# Free-to-bound emission: matrix element and lineshape of a hydrogenic acceptor

An injected electron in the conduction band can recombine with a hole bound to an acceptor. The six problems below derive the strength and spectral shape of this emission, known as the Eagles lineshape, and apply them to a model of CdTe:Na at 20 K.

**Model and conventions.**

- The conduction and valence bands are isotropic and parabolic, with masses $m_c$ and $m_v$ and both edges at $\mathbf k=0$. The gap is $E_g$.
- The acceptor is isolated and singly charged when ionised. Its binding energy is $E_a>0$, so its level lies $E_a$ above the valence edge.
- The free electron is a plane wave of kinetic energy $x=\hbar^2k^2/2m_c$, normalised in the crystal volume $V$.
- No phonon takes part, and reabsorption is left out. SI units are used, and $e>0$.

The electron starts at $E_g+x$ above the valence edge and ends at $E_a$. The photon energy is therefore

$$E=E_g-E_a+x,\qquad x=E-E_g+E_a\ge 0 .$$

## Problem 1: Radius and binding energy

A hole of mass $m_v$ moves around a fixed charge $-e$ in a medium of static relative permittivity $\varepsilon$. Show that $\varphi(r)=e^{-r/a}/\sqrt{\pi a^3}$ is a normalised bound state, and relate $E_a$ to $a$.

### Solution

The normalisation follows from $\int_0^\infty 4\pi r^2e^{-2r/a}\,dr=\pi a^3$. For a spherical function the Laplacian is $\varphi''+2\varphi'/r$, which gives

$$\nabla^2\varphi=\left(\frac1{a^2}-\frac{2}{ar}\right)\varphi .$$

The effective-mass equation for the hole is

$$-\frac{\hbar^2}{2m_v}\nabla^2\varphi-\frac{e^2}{4\pi\varepsilon_0\varepsilon r}\varphi=-E_a\varphi .$$

The terms in $1/r$ must cancel, and this fixes the radius. The constant terms then fix the energy:

$$a=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m_ve^2},\qquad E_a=\frac{\hbar^2}{2m_va^2}.$$

The function has no node, so it is the ground state. A tightly bound hole has a small radius: at fixed $m_v$, $a\propto E_a^{-1/2}$.

## Problem 2: The envelope matrix element

The conduction state is $\psi_c=V^{-1/2}e^{i\mathbf k\cdot\mathbf r}u_c(\mathbf r)$ and the acceptor orbital is $\psi_a=\varphi(r)u_v(\mathbf r)$. The band-edge functions $u_c$ and $u_v$ have the period of the lattice, are mutually orthogonal over a cell, and have a cell average of $|u|^2$ equal to 1. Both envelopes vary slowly over a cell, and the photon wavevector is neglected. Find the momentum matrix element for polarisation $\hat{\mathbf e}$.

### Solution

**Separation.** The operator $\hat{\mathbf e}\cdot\mathbf p$ acts on both factors of $\psi_c$:

$$\hat{\mathbf e}\cdot\mathbf p\,(e^{i\mathbf k\cdot\mathbf r}u_c)=e^{i\mathbf k\cdot\mathbf r}\left(\hat{\mathbf e}\cdot\mathbf p\,u_c+\hbar\,\hat{\mathbf e}\cdot\mathbf k\,u_c\right).$$

After multiplication by $\psi_a^*$, the periodic factors are replaced by their cell averages, since the envelopes are slow. The second term averages to zero because $u_v$ and $u_c$ are orthogonal. What remains is a product:

$$\langle\psi_a|\hat{\mathbf e}\cdot\mathbf p|\psi_c\rangle=p_{vc}\,M_{\rm env},\qquad M_{\rm env}=\frac1{\sqrt V}\int\varphi(r)\,e^{i\mathbf k\cdot\mathbf r}\,d^3r .$$

Here $p_{vc}$ is the cell average of $u_v^*\,\hat{\mathbf e}\cdot\mathbf p\,u_c$. It belongs to the host bands, while $M_{\rm env}$ carries the acceptor radius.

**Angles.** Integrating the plane wave over all directions gives $4\pi\sin(kr)/(kr)$. Hence

$$M_{\rm env}=\frac{1}{\sqrt{\pi a^3V}}\,\frac{4\pi}{k}\int_0^\infty r\,e^{-r/a}\sin(kr)\,dr .$$

**Radius.** The remaining integral is $2ka^3/(1+k^2a^2)^2$, so

$$M_{\rm env}=\frac{8\pi a^3}{\sqrt{\pi a^3V}\,(1+k^2a^2)^2}.$$

Squaring gives

$$\boxed{|M_{\rm env}|^2=\frac{64\pi a^3}{V\,(1+k^2a^2)^4}}$$

If the acceptor sits at $\mathbf R$ instead of the origin, $M_{\rm env}$ gains the phase $e^{i\mathbf k\cdot\mathbf R}$, and the square is unchanged.

The factor $1/V$ expresses the dilution of one electron over the crystal. It cancels when the rate is written with an electron density, as Problem 4 shows.

## Problem 3: How far is k-selection relaxed?

For a free hole state, the overlap of two plane-wave envelopes vanishes unless their wavevectors agree. Find the corresponding spread of $k$ for the bound hole.

### Solution

For one spin direction, the sum over wavevectors becomes $V\int 4\pi k^2dk/(2\pi)^3$. With $t=ka$,

$$\sum_{\mathbf k}|M_{\rm env}|^2=\frac{32}{\pi}\int_0^\infty\frac{t^2\,dt}{(1+t^2)^4}=\frac{32}{\pi}\cdot\frac{\pi}{32}=1 .$$

Thus $|M_{\rm env}|^2$ is a probability distribution over wavevectors: binding the hole spreads a fixed total strength over many $\mathbf k$. Its second moment is

$$\langle k^2\rangle=\frac{32}{\pi a^2}\int_0^\infty\frac{t^4\,dt}{(1+t^2)^4}=\frac1{a^2}.$$

The root-mean-square wavevector is $1/a$, and this is the sense in which k-selection is relaxed over a range $1/a$.

The strength of a single transition falls to half its $k=0$ value where $(1+k^2a^2)^4=2$, that is, at

$$ka=\sqrt{2^{1/4}-1},$$

which equals 0.435. A smaller acceptor radius widens both measures in proportion to $1/a$.

## Problem 4: From matrix element to lineshape

Electrons of density $n$ are injected and reach thermal equilibrium among themselves at temperature $T$. They are non-degenerate. The density of neutral acceptors, each holding one hole, is $N_A^0$. Find the spontaneous emission rate per volume and photon energy.

### Solution

**Wavevector to energy.** Using $k^2=2m_cx/\hbar^2$ and $a^2=\hbar^2/(2m_vE_a)$,

$$k^2a^2=\frac{m_c\,x}{m_vE_a}.$$

**Electrons.** Let $\mu$ be the electron quasi-Fermi level measured from the conduction edge. The ratio of the Boltzmann to the Fermi occupation is $1+e^{(\mu-x)/k_BT}$, so the non-degenerate case requires $e^{\mu/k_BT}\ll1$. With both spins counted, the density of states is

$$D(x)=\frac1{2\pi^2}\left(\frac{2m_c}{\hbar^2}\right)^{3/2}\sqrt x .$$

The electron density is $n=N_ce^{\mu/k_BT}$, where $N_c=2(m_ck_BT/2\pi\hbar^2)^{3/2}$. Eliminating $\mu$ gives the electrons per volume and energy:

$$D(x)\,e^{(\mu-x)/k_BT}=n\,\frac{2}{\sqrt\pi}\,\frac{\sqrt x\,e^{-x/k_BT}}{(k_BT)^{3/2}} .$$

**Rate.** In the dipole approximation, the spontaneous rate of one transition is $C\,E\,P^2|M_{\rm env}|^2$. Here $P^2$ is $|p_{vc}|^2$ summed over three perpendicular polarisations and averaged over the spin states of the electron and the bound hole. The factor $C$ contains the refractive index, taken as constant across the line, and fundamental constants.

One neutral acceptor faces $V$ times the electron density above. The volume cancels, and

$$r(E)=C\,E\,P^2\,N_A^0\,n\;64\pi a^3\;\frac{2}{\sqrt\pi}\,\frac{\sqrt x\,e^{-x/k_BT}}{(k_BT)^{3/2}}\left(1+\frac{m_cx}{m_vE_a}\right)^{-4}.$$

**Shape.** If the prefactor $E$ is also held at its threshold value $E_g-E_a$, the emission is proportional to

$$\boxed{L(x)=\sqrt x\left(1+\frac{m_c\,x}{m_vE_a}\right)^{-4}e^{-x/k_BT},\qquad x=E-E_g+E_a\ge0}$$

and vanishes for $x<0$. The square root counts electron states, the exponential fills them, and the middle factor weights them by their overlap with the bound hole.

## Problem 5: Peak, apparent temperature and total rate

Use the scaled energy $u=x/k_BT$ and the parameter

$$\eta=\frac{m_c}{m_v}\frac{k_BT}{E_a}.$$

Find (a) the peak of $L$, (b) the error made when the high-energy tail is read as a pure Boltzmann factor, and (c) the effect of the matrix element on the total rate.

### Solution

**(a) Peak.** Up to a constant factor, $L=\sqrt u\,(1+\eta u)^{-4}e^{-u}$. Setting the derivative of its logarithm to zero gives

$$\frac1{2u}-1-\frac{4\eta}{1+\eta u}=0\quad\Longrightarrow\quad 2\eta u^2+(2+7\eta)u-1=0 .$$

The product of the two roots is negative, so one root is positive:

$$u_p=\frac{2}{2+7\eta+\sqrt{(2+7\eta)^2+8\eta}} .$$

Since $L$ vanishes at $u=0$ and at infinity, this root is the maximum. To first order in $\eta$, $u_p=\tfrac12-2\eta$. The peak lies above threshold by $k_BT/2$, less a small shift from the matrix element.

**(b) Apparent temperature.** Suppose the spectrum is divided by $\sqrt x$ and the local slope of its logarithm is read as $-1/k_BT_{\rm app}$. Differentiation gives

$$\frac{d}{du}\ln\frac{L}{\sqrt u}=-1-\frac{4\eta}{1+\eta u},\qquad T_{\rm app}=\frac{T}{1+4\eta/(1+\eta u)} .$$

The matrix element makes the tail steeper, so the apparent temperature is below the electron temperature.

**(c) Total rate.** With $E$ held at threshold, integrating $r(E)$ gives $C(E_g-E_a)P^2N_A^0n\,64\pi a^3\,S$, where

$$S=\frac2{\sqrt\pi}\int_0^\infty\frac{\sqrt u\,e^{-u}}{(1+\eta u)^4}\,du .$$

The function $(1+y)^{-4}$ is convex for $y\ge0$ and lies above its tangent $1-4y$. The thermal mean of $u$ is $3/2$. Therefore

$$1-6\eta\le S\le1 .$$

## Problem 6: CdTe:Na at low temperature

Apply the results to sodium acceptors in CdTe at 20 K. Find the acceptor size, the peak energy, the width, and the errors that follow from ignoring the matrix element.

### Solution

**Inputs.** Sodium is modelled as the hydrogenic acceptor of Problem 1. The compiled static dielectric constant of CdTe, $\varepsilon=$ 10.2 (300 K; Rakita 2019), serves as the model's permittivity at 20 K. The assumed parameters are $m_c=$ 0.1 $m_e$, $m_v=$ 0.4 $m_e$, a low-temperature gap $E_g=$ 1.6 eV and an injected density $n=$ 10¹⁴ cm$^{-3}$. The numbers below are results of this model.

**Acceptor.** Problem 1 gives $a=$ 1.35 nm and $E_a=$ 52.3 meV. The volume $64\pi a^3$ that enters the rate is 494 nm$^3$.

**Electron statistics.** The effective density of states is $N_c=$ 1.37 × 10¹⁶ cm$^{-3}$, so $e^{\mu/k_BT}=n/N_c=$ 0.00732. The non-degenerate form applies to the assumed injection level.

**Range of wavevectors.** The thermal energy is $k_BT=$ 1.72 meV, which gives $\eta=$ 0.00824. An electron with $x=k_BT$ has $ka=\sqrt\eta=$ 0.0908, less than a tenth of the root-mean-square range found in Problem 3. The squared matrix element falls to half at

$$x_{1/2}=(2^{1/4}-1)\,\frac{m_v}{m_c}E_a,$$

which is 39.6 meV. This is more than ten times $k_BT$, so the thermal factor cuts off the line long before the matrix element does.

**Line position and width.** The threshold is $E_g-E_a=$ 1.5477 eV. From Problem 5, $u_p=$ 0.484, so the peak lies 0.834 meV above threshold, at 1.5485 eV. Solving $L=L(u_p)/2$ numerically on each side of the peak gives a full width at half maximum of 3.00 meV. This width is a fraction 0.00194 of the threshold energy, which supports holding the prefactor $E$ constant.

The lineshape $L(x)$ of Problem 4 is plotted for $T=$ 20 K, $\varepsilon=$ 10.2, $m_c=$ 0.1 $m_e$ and $m_v=$ 0.4 $m_e$, together with $\sqrt x\,e^{-x/k_BT}$ and the squared matrix element relative to its $k=0$ value. Both line curves are divided by the same constant, the peak height of $L$. The matrix element declines slowly while the thermal factor cuts off the line, so the two line curves stay close, with the full one slightly lower.

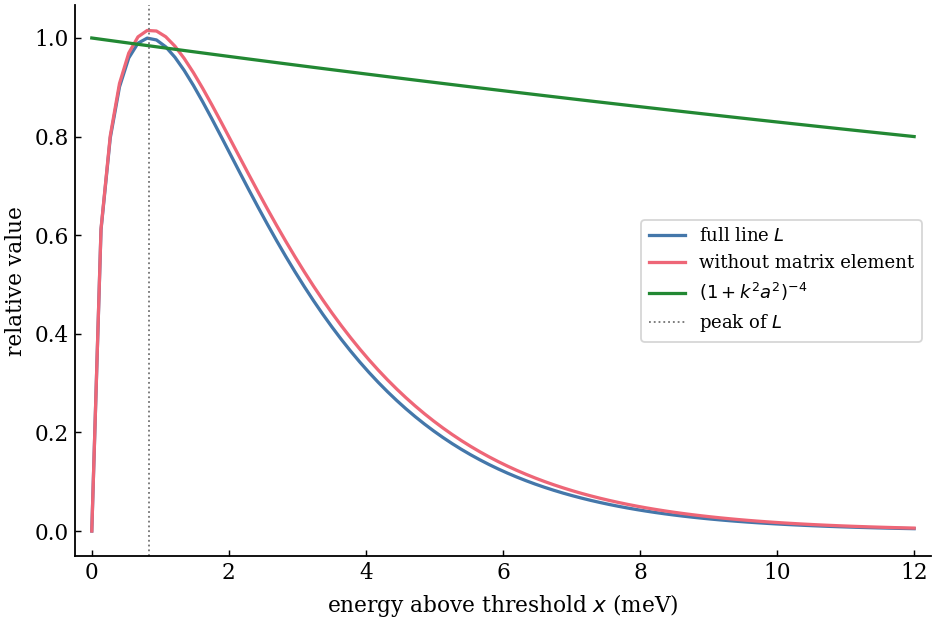

| $x/k_BT$ | $x$ (meV) | $ka$ | $(1+k^2a^2)^{-4}$ | $L/L(u_p)$ |
|---|---|---|---|---|
| 1/2 | 0.862 | 0.0642 | 0.984 | 1.00 |
| 1 | 1.72 | 0.0908 | 0.968 | 0.844 |
| 2 | 3.45 | 0.128 | 0.937 | 0.425 |
| 4 | 6.89 | 0.182 | 0.878 | 0.0762 |

**Reading a spectrum.** Three corrections follow:

1. *Binding energy.* Taking the peak as the threshold gives $E_g-E_{\rm peak}=E_a-u_pk_BT$. The binding energy comes out too small by 0.834 meV. Adding $u_pk_BT$ restores it.
2. *Electron temperature.* The slope at $x=2k_BT$, after division by $\sqrt x$, gives $T_{\rm app}=$ 19.4 K instead of 20 K.
3. *Total rate.* The thermal average is $S=$ 0.953. Replacing the squared matrix element by its $k=0$ value would therefore overestimate the total rate by a factor $1/S=$ 1.05.

For this model at 20 K, the line is close to $\sqrt x\,e^{-x/k_BT}$, with the factor $(1+m_cx/m_vE_a)^{-4}$ entering as a correction of a few percent in the total rate.